\section*{Three-halves barrier law for noise-induced read flips}

\subsection*{Statement}

Let $x$ be the slow voltage coordinate of a read-accessed SRAM cell, measured from the point at which the stored state disappears at the static read limit. Suppose that
\begin{equation}
\dot x=\mu-ax^2+\eta(t),\qquad
\langle\eta(t)\rangle=0,\qquad
\langle\eta(t)\eta(t')\rangle=2D\,\delta(t-t'),
\label{eq:model}
\end{equation}
where $\eta$ is Gaussian and $\mu,a,D>0$. The stored state is the stable point $x_s=\sqrt{\mu/a}$, and a flip is the passage of $x$ to $-\infty$. Define the flip rate $r$ as the reciprocal of the mean time to a flip from $x_s$, and define
\begin{equation}
B=\frac{4\mu^{3/2}}{3\sqrt a\,D}=\frac{4\mu x_s}{3D}.
\label{eq:B}
\end{equation}
Then, as $B\to\infty$,
\begin{equation}
r\sim\frac{\sqrt{a\mu}}{\pi}\,
\exp\left[-\frac{4\mu^{3/2}}{3\sqrt a\,D}\right],
\label{eq:law}
\end{equation}
where $\sim$ means that the ratio of the two sides tends to 1.

If the cell is returned to $x_s$ immediately after each flip while read access continues, the successive flip times are independent and identically distributed. By the strong law of large numbers, $r$ is then the long-run number of flips per unit time.

\subsection*{Premises for the cell}

The cell is described by one slow coordinate with a constant effective capacitance $C$. Its net current $I(x,m)$ is a smooth function of $x$ and of the static read margin $m$, a voltage that vanishes at the static limit. At $x=m=0$ let
\begin{equation}
I=0,\qquad \frac{\partial I}{\partial x}=0,\qquad
\frac{\partial I}{\partial m}=g>0,\qquad
\frac{\partial^2 I}{\partial x^2}=-2b<0.
\end{equation}
The first two conditions state that a stationary point exists there and has lost its linear restoring current. Taylor expansion gives $I=gm-bx^2$ at leading order. On the scale $x\propto\sqrt m$ both retained terms are of order $m$, whereas the next terms, proportional to $xm$ and $x^3$, are of order $m^{3/2}$. The model keeps the two leading terms for all $x$.

Let the noise current $i(t)$ be Gaussian and white, with zero mean and
\begin{equation}
\langle i(t)i(t')\rangle=2k_BTG\,\delta(t-t').
\end{equation}
This relation defines the equivalent noise conductance $G$, which is taken as constant. Dividing $C\dot x=gm-bx^2+i(t)$ by $C$ gives equation (\ref{eq:model}) with
\begin{equation}
\mu=\frac{gm}{C},\qquad a=\frac bC,\qquad D=\frac{k_BTG}{C^2}.
\label{eq:parameters}
\end{equation}

\subsection*{Proof}

\paragraph{1. Potential and barrier.}
Write the drift as $-U'(x)$ with
\begin{equation}
U(x)=-\mu x+\frac{a x^3}{3},\qquad U'(x)=ax^2-\mu,\qquad U''(x)=2ax.
\end{equation}
The stationary points are $\pm x_s$. The sign of $U''$ makes $x_s$ a minimum and $-x_s$ a maximum. The barrier between them is
\begin{equation}
U(-x_s)-U(x_s)=2\mu x_s-\frac{2a x_s^3}{3}
=\frac{4\mu x_s}{3}=\frac{4\mu^{3/2}}{3\sqrt a},
\end{equation}
because $ax_s^2=\mu$. Thus $B$ is the barrier divided by $D$.

\paragraph{2. Mean passage time.}
Define
\begin{equation}
p(y)=\frac1D e^{U(y)/D}\int_y^\infty e^{-U(z)/D}\,dz,
\qquad
h_L(x)=\int_{-L}^x p(y)\,dy .
\label{eq:p}
\end{equation}
Differentiating the product in $p$ gives $p'=U'p/D-1/D$. Since $h_L'=p$,
\begin{equation}
D h_L''-U'h_L'=-1,\qquad h_L(-L)=0.
\label{eq:backward}
\end{equation}

Both $p$ and $h_L$ are bounded on $[-L,\infty)$. To see this, take $y>x_s$. The potential is convex for positive arguments, so $U(z)-U(y)\ge U'(y)(z-y)$ for $z\ge y$. Hence
\begin{equation}
0<p(y)\le\frac1D\int_y^\infty e^{-U'(y)(z-y)/D}\,dz
=\frac{1}{ay^2-\mu}.
\end{equation}
The right-hand side tends to zero and is integrable at large $y$. On any finite interval $p$ is continuous, which completes the bound.

In terms of a standard Wiener process $W$, equation (\ref{eq:model}) is $dx=-U'(x)\,dt+\sqrt{2D}\,dW$. The noise amplitude is constant, so the It\^o and Stratonovich readings coincide. It\^o's formula and equation (\ref{eq:backward}) give
\begin{equation}
dh_L(x)=-dt+\sqrt{2D}\,p(x)\,dW .
\end{equation}
Let $\tau_L$ be the first time at which $x=-L$, for a start at $x_0>-L$. Up to that time the path cannot run to $+\infty$ in finite time, because its drift is at most $\mu$. The stochastic integral has zero mean because $p$ is bounded. Therefore
\begin{equation}
\left\langle h_L\bigl(x(\min(t,\tau_L))\bigr)\right\rangle
=h_L(x_0)-\langle\min(t,\tau_L)\rangle .
\end{equation}
Since $h_L\ge0$, the last mean is at most $h_L(x_0)$ for every $t$. Thus $\tau_L$ has a finite mean and is finite with probability one. As $t\to\infty$, the left side tends to $h_L(-L)=0$ by bounded convergence, and so $\langle\tau_L\rangle=h_L(x_0)$.

The times $\tau_L$ increase with $L$. Monotone convergence gives the mean time to reach $-\infty$,
\begin{equation}
M(x_0)=\int_{-\infty}^{x_0}p(y)\,dy .
\label{eq:M}
\end{equation}
Its finiteness follows from the next step.

\paragraph{3. Reduction to one integral.}
Let $M_\infty$ be the integral of $p$ over the whole line. Put $z=y+s$ with $s>0$. The potential difference is
\begin{align}
U(y+s)-U(y)
&=-\mu s+a\left(y^2s+ys^2+\frac{s^3}{3}\right)\nonumber\\
&=-\mu s+as\left(y+\frac s2\right)^2+\frac{as^3}{12}.
\label{eq:square}
\end{align}
The integrand is positive, so Tonelli's theorem permits the $y$ integral to be done first. It is Gaussian and equals $\sqrt{\pi D/(as)}$. Consequently,
\begin{equation}
M_\infty=\sqrt{\frac{\pi}{aD}}
\int_0^\infty\frac{ds}{\sqrt s}\,
\exp\left[\frac{\mu s-as^3/12}{D}\right].
\label{eq:single}
\end{equation}
The factor $s^{-1/2}$ is integrable at zero and the cubic term gives convergence at infinity, so $M_\infty$ is finite.

Now set $s=2x_sv$. From $ax_s^2=\mu$ and equation (\ref{eq:B}), the exponent becomes
\begin{equation}
\frac{2\mu x_s}{D}\left(v-\frac{v^3}{3}\right)
=\frac B2(3v-v^3)
=B-\frac B2(v-1)^2(v+2).
\end{equation}
The measure contributes $\sqrt{2x_s}\,v^{-1/2}dv$. Equation (\ref{eq:B}) also gives $x_s/(aD)=3B/(4a\mu)$. Hence
\begin{equation}
M_\infty=\frac{e^B}{\sqrt{a\mu}}\sqrt{\frac{3\pi B}{2}}\,J(B),
\label{eq:scaled}
\end{equation}
\begin{equation}
J(B)=\int_0^\infty\frac{dv}{\sqrt v}
\exp\left[-\frac B2(v-1)^2(v+2)\right].
\label{eq:J}
\end{equation}

\paragraph{4. High-barrier limit.}
Split $J$ at $v=1/2$. On the lower part $(v-1)^2\ge1/4$ and $(v+2)/2\ge1$, so its contribution to $\sqrt B\,J$ is at most
\begin{equation}
\sqrt B\,e^{-B/4}\int_0^{1/2}\frac{dv}{\sqrt v}
=\sqrt{2B}\,e^{-B/4}\longrightarrow0 .
\end{equation}
On the upper part put $v=1+u/\sqrt B$. Its contribution to $\sqrt B\,J$ is
\begin{equation}
\int_{-\sqrt B/2}^{\infty}
\frac{1}{\sqrt{1+u/\sqrt B}}
\exp\left[-\frac{u^2}{2}\left(3+\frac{u}{\sqrt B}\right)\right]du .
\end{equation}
Here $v\ge1/2$, so the integrand is bounded by the integrable function $\sqrt2\,e^{-u^2}$. Dominated convergence therefore gives
\begin{equation}
\lim_{B\to\infty}\sqrt B\,J(B)
=\int_{-\infty}^{\infty}e^{-3u^2/2}\,du
=\sqrt{\frac{2\pi}{3}} .
\end{equation}
Substitution in equation (\ref{eq:scaled}) yields
\begin{equation}
M_\infty\sim\frac{e^B}{\sqrt{a\mu}}
\sqrt{\frac{3\pi}{2}}\sqrt{\frac{2\pi}{3}}
=\frac{\pi}{\sqrt{a\mu}}\,e^B .
\label{eq:Minf}
\end{equation}

\paragraph{5. Start at the stored state.}
The required time is $M(x_s)=M_\infty-\Delta$, where $\Delta$ is the integral of $p$ from $x_s$ to infinity. Write $y=x_s+u$ with $u\ge0$. Then
\begin{align}
U(y+s)-U(y)
&=a\int_0^s\left[(u+t)^2+2x_s(u+t)\right]dt\nonumber\\
&\ge au^2s+ax_ss^2 .
\end{align}
The inequality uses $(u+t)^2\ge u^2$ and $u+t\ge t$. Integrating first over $u$ and then over $s$ gives
\begin{align}
0<\Delta
&\le\frac1D\int_0^\infty ds\,e^{-ax_ss^2/D}
\int_0^\infty du\,e^{-au^2s/D}\nonumber\\
&=\frac{\sqrt\pi\,\Gamma(1/4)}{4\sqrt{aD}}
\left(\frac{D}{\sqrt{a\mu}}\right)^{1/4}.
\end{align}
With $D$ expressed through $B$, this becomes
\begin{equation}
\sqrt{a\mu}\,\Delta\le
\frac{\sqrt\pi\,\Gamma(1/4)}4\left(\frac{3B}{4}\right)^{1/4}.
\label{eq:Delta}
\end{equation}
The bound grows as $B^{1/4}$, while $\sqrt{a\mu}\,M_\infty$ grows as $e^B$. Thus $\Delta/M_\infty\to0$ and $M(x_s)\sim M_\infty$. Taking the reciprocal of equation (\ref{eq:Minf}) proves equation (\ref{eq:law}).

\subsection*{Dependence on the static margin}

Inserting equation (\ref{eq:parameters}) in equation (\ref{eq:B}) gives
\begin{equation}
B=\frac{4C(gm)^{3/2}}{3\sqrt b\,k_BTG}.
\label{eq:margin}
\end{equation}
At fixed $C,g,b,T$ and $G$, the barrier exponent is proportional to $m^{3/2}$. The prefactor in equation (\ref{eq:law}) is proportional to $m^{1/2}$. Differentiation of the asymptotic rate formula gives
\begin{equation}
\frac{d\ln r}{d\ln m}=\frac12-\frac{3B}{2}.
\label{eq:slope}
\end{equation}

\subsection*{Numerical illustration}

Consider a model read-accessed cell at 300 K with a static margin of 3 mV. Its assumed parameters are an effective capacitance $C$ of 10⁻¹⁵ F, a margin transconductance $g$ of 2 × 10⁻⁵ A/V, a current curvature $b$ of 10⁻⁴ A/V$^2$, and an equivalent noise conductance $G$ of 3 × 10⁻⁵ A/V. All results below belong to this model.

Equation (\ref{eq:parameters}) gives a drive $\mu$ of 6.00 × 10⁷ V/s, a coefficient $a$ of 1.00 × 10¹¹ V$^{-1}$s$^{-1}$, and a noise strength $D$ of 1.24 × 10⁵ V$^2$/s. The stable point lies at $x_s$ = 24.5 mV, and the barrier exponent is $B$ = 15.8.

The prefactor $\sqrt{a\mu}/\pi$ is 7.80 × 10⁸ s$^{-1}$. Equation (\ref{eq:law}) then gives a flip rate of 110 s$^{-1}$, or a mean time under continuous read access of 9.06 ms.

The integral in equation (\ref{eq:J}), evaluated numerically at this $B$, gives $M_\infty$ = 9.23 ms. The asymptotic rate exceeds $1/M_\infty$ by 1.9\%. By equation (\ref{eq:Delta}), starting at $x_s$ shortens the mean time by a fraction of at most 1.3 × 10⁻⁷.

At a margin of 4 mV, with the other parameters unchanged, the exponent is 24.3 and equation (\ref{eq:law}) gives a rate of 0.0257 s$^{-1}$. The increase in margin lowers the flip rate by a factor of 4300.

Raising the margin from 3 to 4 mV suppresses flips more strongly than the equal step from 2 to 3 mV, as the plot of equation (\ref{eq:law}) against $m$ shows for $T$ = 300 K and the same $C$, $g$, $b$ and $G$. On the logarithmic rate scale the curve bends downward, because the barrier exponent grows as $m^{3/2}$. The vertical lines mark the two margins evaluated above.

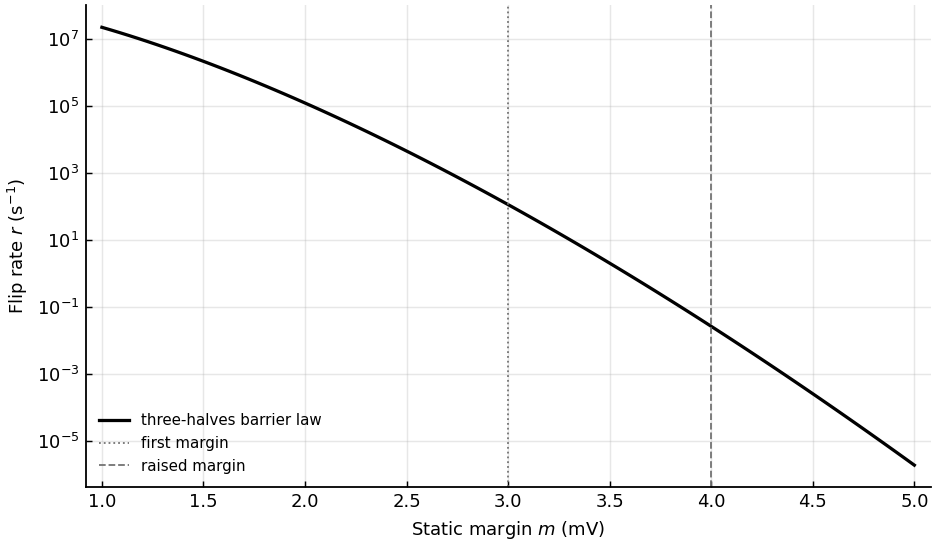

